\section{Collision constant of a germania aerosol from number readings}

Burned germane leaves liquid germania spheres in a uniform gas parcel at fixed temperature $T=1600$~K. The oxide volume fraction is fixed at $\phi=100$~nm$^3$ per $\mu$m$^3$ of gas, and the model's assumed density is $\rho=3600$~kg\,m$^{-3}$. Number concentrations $N$, made for this exercise and rounded as data are, read as follows.

\begin{center}
\begin{tabular}{ccc}
$t$ (ms) & $N$ ($\mu$m$^{-3}$) & $y=(N/N_u)^{-5/6}$\\ \hline
1 & 0.314 & 2.63\\
2 & 0.213 & 3.63\\
4 & 0.132 & 5.41\\
8 & 0.0740 & 8.76\\
16 & 0.0352 & 16.3
\end{tabular}
\end{center}

Here $N_u=1~\mu$m$^{-3}$. The times are exact. The readings of $N$ have independent relative standard errors $s=3$\%. Independent of these and of each other are the relative standard errors $r_\phi=12$\% in $\phi$ and $r_T=2$\% in $T$. Find the collision constant $\alpha$ and the initial concentration $N_0$.

\subsection*{Rate law}

Premises: free-molecular hard spheres stick at every collision and coalesce at once; there are no sources or wall losses. The collision cross-section times the mean relative speed gives, for volumes $v$ and $u$,
\begin{equation}
\beta=C\left(\frac1v+\frac1u\right)^{1/2}\left(v^{1/3}+u^{1/3}\right)^2,\qquad
C=\left(\frac{3}{4\pi}\right)^{1/6}\left(\frac{6k_BT}{\rho}\right)^{1/2}.
\end{equation}
Let the size distribution be self-preserving from $t=0$: $n(v,t)=(N^2/\phi)\,\psi(\eta)$ with $\eta=vN/\phi$. Since $\beta$ is homogeneous of degree $1/6$, counting each pair once gives
\begin{equation}
\frac{dN}{dt}=-\frac12\iint\beta\,n\,n\,dv\,du=-\frac{\alpha}{2}\,C\phi^{1/6}N^{11/6},
\end{equation}
\begin{equation}
\alpha=\iint\left(\frac1\eta+\frac1{\eta'}\right)^{1/2}\left(\eta^{1/3}+\eta'^{1/3}\right)^2\psi(\eta)\psi(\eta')\,d\eta\,d\eta'.
\end{equation}
Integration makes $y$ linear in time:
\begin{equation}
y=a+Bt,\qquad a=\left(\frac{N_0}{N_u}\right)^{-5/6},\qquad B=\frac{5}{12}\,\alpha C\phi^{1/6}N_u^{5/6}.
\end{equation}
For $Bt\gg a$, $N\propto t^{-6/5}$. The mean diameter is proportional to $(\phi/N)^{1/3}$ and so grows as $t^{2/5}$.

\subsection*{Inversion}

To first order $\delta y/y=-\frac56\,\delta N/N$, so $y_i$ has standard error $\sigma y_i$ with $\sigma=5s/6$. Least squares therefore uses weights $w_i=y_i^{-2}$. With $S_k=\sum_i w_it_i^k$, $P_k=\sum_i w_it_i^ky_i$ and $D=S_0S_2-S_1^2$,
\begin{equation}
B=\frac{S_0P_1-S_1P_0}{D},\qquad a=\frac{S_2P_0-S_1P_1}{D}.
\end{equation}
The data give $B=0.898$~ms$^{-1}$ and $a=1.76$. The sum of squared residuals, each divided by its standard error, is 1.88, below its first-order expectation of $5-2=3$.

The least-squares inversion is drawn as the line $y=a+Bt$ with the fitted $a$ and $B$, together with the five tabulated values of $y$, for the parcel at $T=1600$~K and $\phi=100$~nm$^3$ per $\mu$m$^3$. The points lie close to the line throughout, as the rate law requires. The line's intercept at $t=0$ fixes $N_0$, and its slope fixes $\alpha$ once $T$, $\phi$ and $\rho$ are given.

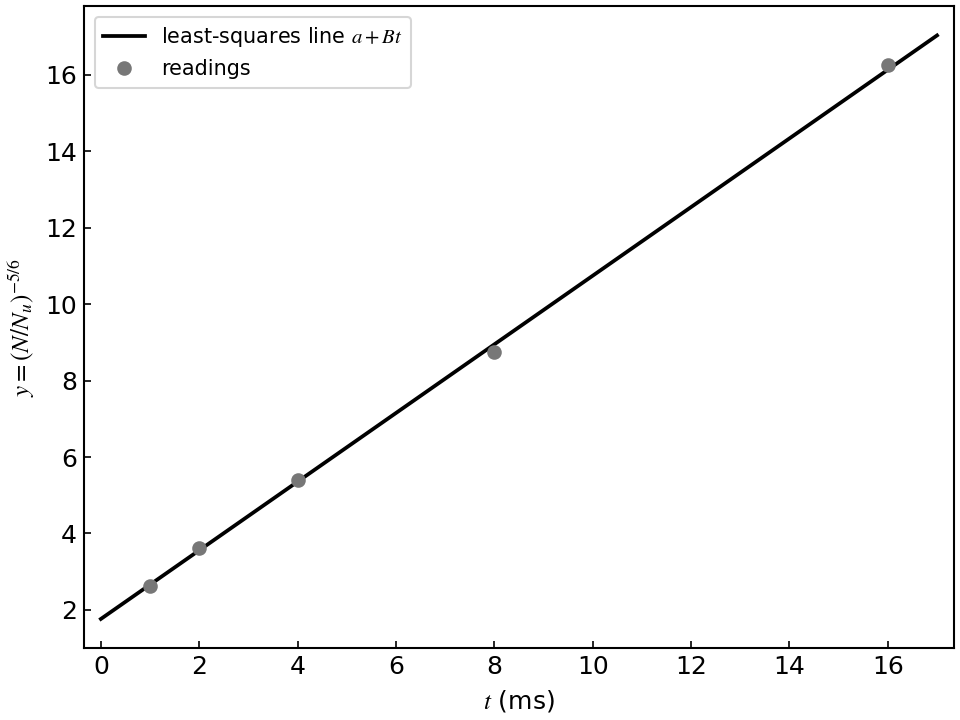

\subsection*{Errors}

Errors in the weights multiply residuals, which are themselves of first order, and so drop out at first order. The linear formulas then give
\begin{equation}
\sigma_B=\sigma\sqrt{S_0/D},\qquad \sigma_a=\sigma\sqrt{S_2/D}.
\end{equation}
Since $\alpha\propto B\,\phi^{-1/6}T^{-1/2}$ and $N_0\propto a^{-6/5}$,
\begin{equation}
\frac{\sigma_\alpha}{\alpha}=\left[\left(\frac{\sigma_B}{B}\right)^2+\left(\frac{r_\phi}{6}\right)^2+\left(\frac{r_T}{2}\right)^2\right]^{1/2},\qquad
\frac{\sigma_{N_0}}{N_0}=\frac65\,\frac{\sigma_a}{a}.
\end{equation}
The three terms for $\alpha$ are 2.3\%, 2.0\% and 1.0\% before squaring. Hence
\begin{equation}
\alpha=6.62\pm0.21,\qquad N_0=(0.507\pm0.023)~\mu\mathrm{m}^{-3}.
\end{equation}
The value of $\alpha$ is the model's at the assumed density; it scales as $\rho^{1/2}$, whereas $N_0$ does not depend on $\rho$.